Dear colleague,

The flux that your pickup coil delivers to the SQUID, the best choice of input coil, the field noise and the screening of the SQUID inductance all follow from the conservation of flux in a closed superconducting circuit. I derive these four results first, then the response of a gradiometer of any order, and finally apply them to a model of your planar gradiometer above a plate with a hole in it.

## Premises and conventions

I use SI units and write $\Phi_0=h/2e$ for the flux quantum. There are five premises.

1. **The circuit.** The pickup coil, its leads and the input coil form one closed superconducting circuit, the flux transformer. Its current $I$ stays below the critical current, and no vortex moves in or across the wire. The wire is thin compared with the coils but thick compared with the London penetration depth $\lambda$, so that we can draw a closed path inside it along which the current density vanishes.

2. **The inductances.** At all frequencies present in the currents, the transformer is described by constant inductances, without capacitance or resistance. The pickup coil with its leads has inductance $L_p$, the input coil $L_i$, and the SQUID loop $L$. The SQUID acts on the transformer through its circulating current $J$. The mutual inductance between the SQUID and the input coil has magnitude $M=k\sqrt{L_iL}$, which defines the coupling coefficient $k>0$. The pickup coil has no mutual inductance with either of them.

3. **The applied field.** It reaches the pickup coil and is shielded from the input coil and the SQUID. Its sources are prescribed and do not react to $I$. I call its flux through the pickup coil $\Phi_a$. For a uniform field $B$ normal to a simple coil, $\Phi_a=BA_p$, where $A_p$ is the area multiplied by the number of turns.

4. **The noise.** The readout is linear in the flux delivered to the SQUID. All noise is represented by an equivalent flux noise at the SQUID, with a one-sided spectral density $S_\Phi$ that is constant over the measuring band. The energy resolution is defined with the unscreened inductance, $\epsilon=S_\Phi/2L$.

5. **The design freedom.** When we vary $L_i$, we hold $L_p$, $A_p$, $L$, $k$ and $\epsilon$ fixed.

I orient the SQUID loop so that its mutual inductance with the input coil is $-M$; this choice makes the transferred flux positive for positive $\Phi_a$. The magnetic energy of the input coil and the SQUID together is then $\tfrac12L_iI^2-MIJ+\tfrac12LJ^2$. It must be positive for any currents that do not both vanish, which requires $M^2<L_iL$, that is, $k<1$.

## Flux conservation

Fluxoid quantization states that, for a closed path inside a superconductor,

$$\Phi_t+\mu_0\lambda^2\oint\mathbf j\cdot d\mathbf l=m\Phi_0, \tag{1}$$

where $\Phi_t$ is the total magnetic flux through the path, $\mathbf j$ the supercurrent density and $m$ an integer. On the path of premise 1 the line integral vanishes. The integer counts the windings of the phase of the order parameter, and it cannot change while no vortex crosses the path and the wire remains superconducting. Hence $\Phi_t$ is constant in time.

Because the inductances are constant, we may measure all fluxes, fields and currents from their values in one reference state, and the constant $m\Phi_0$ drops out. The flux through the transformer has three contributions: the applied flux, the flux of its own current in the two coils, and the flux of the SQUID current in the input coil. Their sum vanishes:

$$\Phi_a+(L_p+L_i)I-MJ=0. \tag{2}$$

By premise 3, the flux through the SQUID loop contains no direct contribution from the applied field, so it is

$$\Phi=LJ-MI. \tag{3}$$

Solving (2) for the transformer current gives

$$I=\frac{MJ-\Phi_a}{L_p+L_i}. \tag{4}$$

The part proportional to $\Phi_a$ is the current that cancels the applied flux, and the part proportional to $J$ cancels the flux that the SQUID sends back into the transformer. Inserting (4) in (3), we obtain

$$\Phi=\frac{M}{L_p+L_i}\,\Phi_a+\left(L-\frac{M^2}{L_p+L_i}\right)J\equiv\Phi_s+L_sJ. \tag{5}$$

This is the relation between flux and current for an isolated loop of inductance $L_s$ in an external flux $\Phi_s$. The junctions enter the circuit through the total flux $\Phi$, which fixes the sum of their phase differences around the loop. Your coupled SQUID therefore obeys the equations of a bare SQUID with these two quantities in place of its own inductance and external flux.

With $M=k\sqrt{L_iL}$ and $\Phi_a=BA_p$, the signal flux is

$$\Phi_s=\frac{k\sqrt{L_iL}}{L_i+L_p}\,\Phi_a=\frac{k\sqrt{L_iL}}{L_i+L_p}\,BA_p. \tag{6}$$

No frequency appears in (6), so under our premises the transfer is the same for a static change of field as for an alternating one.

## Screening of the SQUID inductance

The coefficient of $J$ in (5) is

$$L_s=L\left(1-k^2\frac{L_i}{L_i+L_p}\right). \tag{7}$$

We can confirm it from the energy. At $\Phi_a=0$, equation (4) gives $I=MJ/(L_p+L_i)$, and the magnetic energy of the whole circuit becomes

$$\tfrac12(L_p+L_i)I^2-MIJ+\tfrac12LJ^2=\tfrac12\left(L-\frac{M^2}{L_p+L_i}\right)J^2=\tfrac12L_sJ^2.$$

The fraction $L_i/(L_i+L_p)$ lies between zero and one, so $L(1-k^2)<L_s<L$. The upper limit is approached for $L_p\gg L_i$, where the large pickup inductance suppresses the screening current. The lower limit is approached for $L_p\ll L_i$, where the pickup coil acts as a short circuit across the input coil. Since $k<1$, the screened inductance remains positive.

## The optimal input coil

Introduce the ratio $u=L_i/L_p$. Equation (6) then reads

$$\Phi_s=\frac k2\sqrt{\frac L{L_p}}\;\eta(u)\,\Phi_a,\qquad \eta(u)=\frac{2\sqrt u}{1+u}. \tag{8}$$

By premise 5, the whole dependence on the input coil lies in $\eta$. For small $u$ the mutual inductance is small, and $\eta$ grows as $\sqrt u$. For large $u$ the input coil limits the current, and $\eta$ falls as $1/\sqrt u$. The maximum follows from the identity

$$1-\eta(u)=\frac{(1-\sqrt u)^2}{1+u}.$$

The right side is non-negative and vanishes at $u=1$ and nowhere else. The transfer is therefore greatest for $L_i=L_p$, where

$$\Phi_s=\frac k2\sqrt{\frac L{L_p}}\,BA_p,\qquad L_s=L\left(1-\frac{k^2}2\right). \tag{9}$$

Your tolerance on the input coil also follows from (8). Since $\eta(u)=\eta(1/u)$, an input inductance too large by some factor costs as much as one too small by the same factor. For a factor of two you retain the fraction $2\sqrt2/3$ = 0.943 of the greatest signal.

Squaring (8) and using $\eta\le1$ gives the same optimum as a bound on energies:

$$\frac{\Phi_s^2}{2L}\le\frac{k^2}{4}\,\frac{\Phi_a^2}{2L_p}.$$

Here $\Phi_a^2/2L_p$ is the energy of the screening current that the pickup coil would carry if it were closed on itself. The signal energy $\Phi_s^2/2L$ at the SQUID is at most the fraction $k^2/4$ of it.

## Field noise

The equivalent field noise $S_B$ is the spectral density of the applied field that would produce the flux noise $S_\Phi$ at the SQUID. Since (6) is linear and independent of frequency, $S_B=S_\Phi/(\partial\Phi_s/\partial B)^2$. With $S_\Phi=2\epsilon L$ we find

$$S_B=\frac{2\epsilon\,(L_i+L_p)^2}{k^2L_iA_p^2}=\frac{8\epsilon L_p}{k^2A_p^2\,\eta^2(u)}. \tag{10}$$

The noise is least where $\eta$ is greatest. At $L_i=L_p$,

$$S_B^{1/2}=\frac{2\sqrt{2\epsilon L_p}}{kA_p}. \tag{11}$$

The SQUID inductance has cancelled. The SQUID enters through the single combination $\epsilon/k^2$, and the pickup coil through $\sqrt{L_p}/A_p$.

Two consequences follow for a pickup coil whose leads add no inductance, provided that you rematch the input coil after each change. First, replacing one turn by $N$ fully coupled turns multiplies $A_p$ by $N$ and $L_p$ by $N^2$, and leaves (11) unchanged. Second, enlarging every dimension of the coil, including the wire radius, by a factor $\gamma$ multiplies $A_p$ by $\gamma^2$. It multiplies $L_p$ by $\gamma$, because a magnetostatic inductance is $\mu_0$ times a length. The field noise then scales as $\gamma^{-3/2}$.

The noise minimum coincides with the signal maximum because premises 4 and 5 keep $S_\Phi$ fixed. If you hold the screened energy resolution $\epsilon_s=S_\Phi/2L_s$ fixed instead, then $\epsilon=\epsilon_sL_s/L$ in (10). With (7) and the abbreviation $\kappa=\sqrt{1-k^2}$, this gives

$$S_B=\frac{2\epsilon_sL_p}{k^2A_p^2}\,\frac{(1+u)(1+\kappa^2u)}{u}=\frac{2\epsilon_sL_p}{k^2A_p^2}\left[(1+\kappa)^2+\frac{(1-\kappa u)^2}{u}\right].$$

Under that alternative the minimum lies at $L_i=L_p/\kappa$, which tends to $L_p$ for weak coupling. In what follows I keep premise 5.

## Gradiometers of order n

Equations (2) to (8) involve the shape of the pickup coil through $\Phi_a$ and $L_p$ alone. They therefore hold for a gradiometer once we have found its applied flux.

Take $n+1$ parallel coils of the same shape and single-turn area $A$, connected in series. Coil $j$, with $j=0,\dots,n$, sits at the position $s_0+jb$ along a straight line, and I call the spacing $b$ the baseline. The line lies in the plane of the coils for a planar gradiometer and along their normal for an axial one. Give coil $j$ the signed number of turns

$$N_j=(-1)^{n-j}\binom nj,$$

where the sign denotes the sense of winding. For $n=1$ the turns are $(-1,+1)$, and for $n=2$ they are $(+1,-2,+1)$.

Let $\bar B(s)$ be the normal component of the applied field, averaged over the area of a coil placed at $s$, and suppose that it has $n+2$ continuous derivatives. Define the difference operator by $\Delta f(s)=f(s+b)-f(s)$. It equals the shift by $b$ minus the identity, so the binomial theorem expands $\Delta^n$ with the coefficients $N_j$. Hence

$$\Phi_a=A\sum_{j=0}^nN_j\,\bar B(s_0+jb)=A\,\Delta^n\bar B(s_0). \tag{12}$$

By the fundamental theorem of calculus, $\Delta f(s)=\int_0^bf'(s+t)\,dt$. Apply this $n$ times, and shift each integration variable by $b/2$ so that positions are measured from the centre $s_c=s_0+nb/2$ of the gradiometer:

$$\Phi_a=A\int_{-b/2}^{b/2}\!dt_1\cdots\int_{-b/2}^{b/2}\!dt_n\;\bar B^{(n)}(s_c+t_1+\dots+t_n). \tag{13}$$

The domain of integration has volume $b^n$, so the applied flux is $Ab^n$ times an average of the $n$th derivative over the length of the gradiometer.

To evaluate that average, put $\tau=t_1+\dots+t_n$. Each $t_j$ is spread uniformly, with mean zero and mean square $b^2/12$, and the cross terms average to zero. Thus $\tau$ has mean zero and mean square $nb^2/12$. Now expand $\bar B^{(n)}(s_c+\tau)$ to first order in $\tau$, with the Lagrange remainder. The linear term averages to zero. The remainder is $\tau^2/2$ times a value of $\bar B^{(n+2)}$, and because $\tau^2\ge0$ its average lies between $nb^2/24$ times the least and the greatest value of that derivative. By continuity there is a point $\xi$ within the length of the gradiometer for which

$$\Phi_a=Ab^n\left[\bar B^{(n)}(s_c)+\frac{nb^2}{24}\,\bar B^{(n+2)}(\xi)\right]. \tag{14}$$

A field whose dependence on $s$ is a polynomial of degree below $n$ thus gives no signal. When the second term in the bracket is small compared with the first, the matched gradiometer delivers

$$\Phi_s\simeq\frac k2\sqrt{\frac L{L_p}}\;A\,b^n\,\bar B^{(n)}(s_c), \tag{15}$$

a response proportional to $b^n$ times the $n$th derivative. Averaging over a rigidly shifted area commutes with differentiation, so $\bar B^{(n)}$ is the area average of the $n$th derivative of the field itself.

For a field $\bar B=B_0e^{iqs}$ of wave number $q$, each difference multiplies the field by $e^{iqb}-1=2ie^{iqb/2}\sin(qb/2)$. Equation (12) then gives

$$\Phi_a=AB_0e^{iqs_c}\left[2i\sin\frac{qb}2\right]^n.$$

For $qb\ll1$ the last factor tends to $(iqb)^n$, in agreement with (15). The magnitude of the response first peaks when the baseline is half a wavelength and vanishes when it is a whole wavelength.

The argument that led to (11) carries over with $A_p$ replaced by $Ab^n$. The noise referred to the $n$th derivative $G_n=\bar B^{(n)}$ is therefore

$$S_{G_n}^{1/2}=\frac{2\sqrt{2\epsilon L_p}}{kAb^n}, \tag{16}$$

where $L_p$ is the inductance of the entire gradiometer. For $n=1$, two loops of self-inductance $L_1$ in series opposition have $L_p=2(L_1-M_{12})$ plus the lead inductance, with $M_{12}$ their mutual inductance for equal orientation. If $M_{12}$ and the lead inductance are set to zero, $L_p=2L_1$. By (11), the noise referred to the field in one loop then exceeds that of a single matched loop by the factor $\sqrt{2}$, which is the price of rejecting a uniform field.

## A planar gradiometer above a plate with a hole

I represent your niobium gradiometer by a first-order planar circuit that obeys the five premises, and your aluminium plate by an infinite, thin, nonmagnetic sheet of uniform ohmic conductance in the plane $z=0$. All parameters below are assumed, and the results belong to this model.

Assume that the excitation induces in the intact sheet a uniform eddy current of $K_0$ per unit width along $y$; currents and signal fields are root-mean-square values. Assume also that the excitation and this undisturbed current give equal fluxes in the two loops, so that they cancel in (12). The flaw is a circular hole of radius $a$ at the origin. I take the low-frequency limit, in which the electric field induced by the redistribution of the current is dropped.

The sheet current $\mathbf K$ is then free of divergence and curl in the metal. Hence $\mathbf K=\nabla\psi$, where $\psi$ obeys Laplace's equation and has no normal derivative at the rim. In polar coordinates $\rho,\varphi$, the solution that tends to the uniform flow is

$$\psi=K_0\left(\rho+\frac{a^2}{\rho}\right)\sin\varphi.$$

The tangential current $\rho^{-1}\partial\psi/\partial\varphi$ jumps from zero inside the hole to $2\cos\varphi\,K_0$ just outside it. The curl of the current is therefore concentrated on the rim: $(\nabla\times\mathbf K)_z=2\cos\varphi\,K_0\,\delta(\rho-a)$.

After an integration by parts, the Biot–Savart law expresses the normal field of the disturbance as $\mu_0/4\pi$ times the integral of this curl divided by the distance to the field point. At height $z_0$, with $R^2=x^2+y^2+z_0^2$,

$$B_z=\frac{\mu_0K_0a}{2\pi}\int_0^{2\pi}\frac{\cos\varphi\,d\varphi}{\sqrt{R^2+a^2-2a(x\cos\varphi+y\sin\varphi)}}. \tag{17}$$

For $a\ll z_0$, expand the inverse square root as $1/R+a(x\cos\varphi+y\sin\varphi)/R^3$. The term containing $x\cos\varphi$ contributes $\pi ax/R^3$ to the integral, and the other two integrate to zero. To leading order in $a$,

$$B_z=\frac{\mu_0K_0a^2}{2}\,\frac{x}{R^3}. \tag{18}$$

Place two circular loops of radius $r$ and area $A=\pi r^2$ at height $z_0$, with centres at $x=\pm b/2$, $y=0$. The gradient midway between them is $G=\mu_0K_0a^2/2z_0^3$. To average (18) over a loop centred at $x=s$, use $x/R^3=-\partial(1/R)/\partial x$ and convert the area integral into a line integral by Green's theorem:

$$\bar B(s)=-\frac{\mu_0K_0a^2}{2\pi r}\int_0^{2\pi}\frac{\cos\theta\,d\theta}{\sqrt{z_0^2+s^2+r^2+2rs\cos\theta}}. \tag{19}$$

This function is odd in $s$, so (12) becomes $\Phi_a=2\bar B(b/2)\,A$. I assume the following values.

| Assumed parameter | Value |
|---|---|
| Loop radius $r$ | 2 mm |
| Baseline $b$ | 5 mm |
| Height $z_0$ | 10 mm |
| Hole radius $a$ | 0.5 mm |
| Sheet current $K_0$ | 0.1 A/m |
| Gradiometer inductance $L_p$, with leads | 20 nH |
| SQUID inductance $L$ | 0.1 nH |
| Coupling coefficient $k$ | 0.8 |
| Energy resolution $\epsilon/\hbar$ | 1000 |
| Bandwidth $\Delta f$ around the drive frequency | 1 Hz |

The matched input coil has $L_i$ = 20 nH. By (8) it passes 2.83 percent of the applied flux to the SQUID, and by (7) it screens the SQUID inductance to 0.068 nH.

The root-mean-square noise in the band is the square root of the spectral density times $\Delta f$. For the flux at the SQUID it is 2.22 × 10⁻⁶ $\Phi_0$. By (11), with $A_p$ replaced by $A$ = 12.6 mm², this corresponds to a field difference of 12.9 fT between the loops. By (16) it corresponds to a gradient of 2.58 pT/m.

The hole produces a central gradient $G$ = 15.7 nT/m, so the estimate $Gb$ for the field difference is 78.5 pT. Taking the difference of (18) between the loop centres lowers this to 71.7 pT; at those points the full integral (17) differs from (18) by 0.33 percent. Averaging over the loops with (19) lowers the difference further, to $2\bar B(b/2)$ = 68.1 pT, which is the value I use.

Compared with the loop average from (19), the estimate $Gb$ becomes increasingly too large as the baseline grows, whereas the difference of (18) between the loop centres stays close to it. The figure shows all three against $b$ for $r$ = 2 mm, $z_0$ = 10 mm, $a$ = 0.5 mm and $K_0$ = 0.1 A/m. Your baseline of 5 mm lies on the rising part of the response, which peaks near $b=\sqrt2\,z_0$ = 14 mm and then falls as the loops move beyond the extrema of the field of the hole.

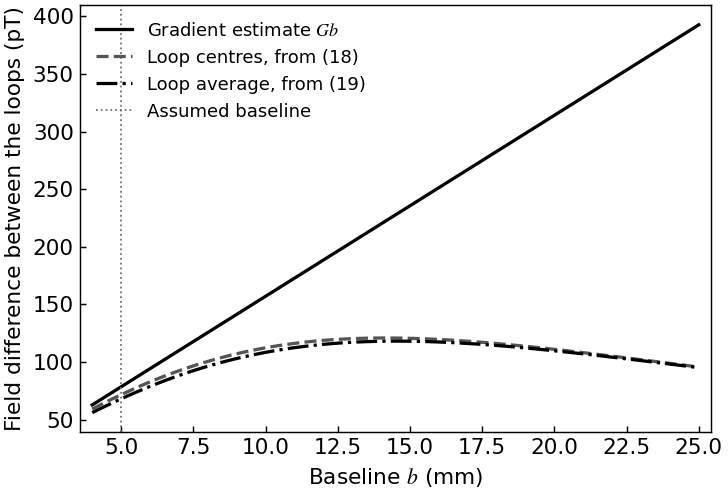

The applied flux is then 0.414 $\Phi_0$, of which the matched transformer delivers $\Phi_s$ = 0.0117 $\Phi_0$ to the SQUID. With the noise of premise 4 as the sole noise of the model, the hole appears in your 1 Hz band with an amplitude signal-to-noise ratio of 5300.